Leapfrog runs for three silicon contacts, A, B and C, are done. The model has cold electrons of mass $0.26\,m_0$, and collisions at a constant rate $\nu$ that wipe out the mean velocity. I plotted the eigenvalue moduli $|\lambda|$ of one step against the Poisson interval $\Delta t$, and forgot to write the mobilities next to the curves. Can I get them back from the plot?

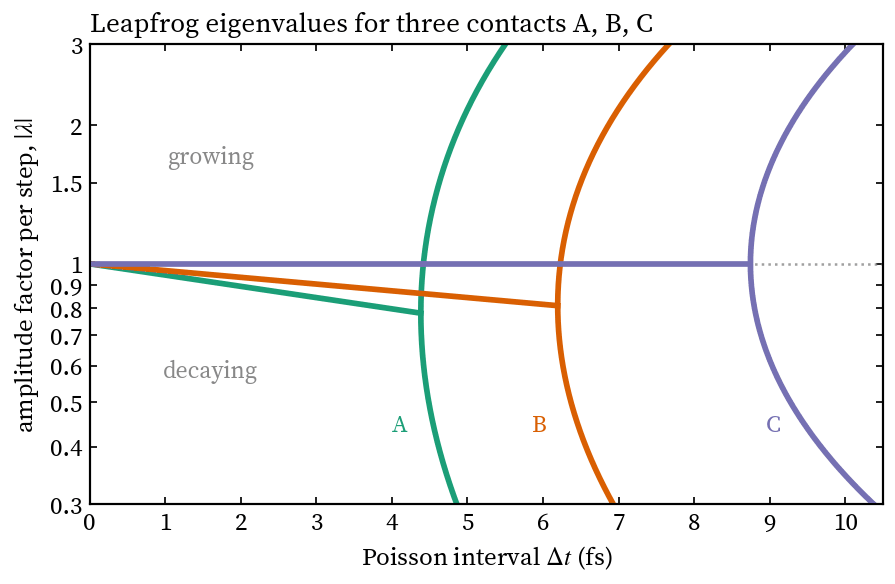

Before each curve splits into two arms, it is a straight line on the log axis. The three lines start together at 1 but have different slopes. The densities differ too, so which of the two sets the slope?

Think of area in the plane of displacement and velocity. The field kick shifts each velocity by an amount that depends only on displacement. That shears the area without changing it, however dense the plasma. The scattered flight shrinks the area by $e^{-\nu\Delta t}$. This factor is the product of the two eigenvalues, and while they are a complex pair they share it equally:

$$|\lambda| = e^{-\nu\Delta t/2}.$$

There is no density in it. The slope is pure scattering, and C, the flat one, has practically none (an idealised contact, then).

Now A. Its line ends at about 4.4 fs, at a height of 0.78:

$$\nu \approx \frac{-2\ln 0.78}{4.4\ \mathrm{fs}} \approx 0.113\ \mathrm{fs^{-1}}.$$

With $e/m = 6.765\times10^{11}\ \mathrm{C/kg}$,

$$\mu = \frac{e}{m\nu} \approx \frac{6.765\times10^{11}}{1.13\times10^{14}}\ \mathrm{m^2/Vs} \approx 60\ \mathrm{cm^2/Vs}.$$

An error of 0.01 in the height moves this by about 3.

Test it where I haven't used the curve yet. Past the split the eigenvalues are real and unequal, but the area argument still fixes their product. A's lower arm leaves the frame at $|\lambda| = 0.3$, near 4.85 fs. Its partner at the same interval should then be

$$\frac{e^{-0.113\times4.85}}{0.3} \approx 1.9.$$

Without scattering it would be $1/0.3 \approx 3.3$, above the top of the frame. Ruler straight up from the exit point to the upper teal arm: it settles the matter in favour of scattering.

Same sum for B, from the end of its own line: about $100\ \mathrm{cm^2/Vs}$.

The split positions hold the other missing label. With weak scattering the split sits close to $\omega_p\Delta t = 2$, where $\omega_p$ is the plasma frequency, so density goes nearly as $1/\Delta t^2$. Comparing C's split with A's, the interval halves, so A has four times the density of C. One curve, two labels: slope for mobility, split for density.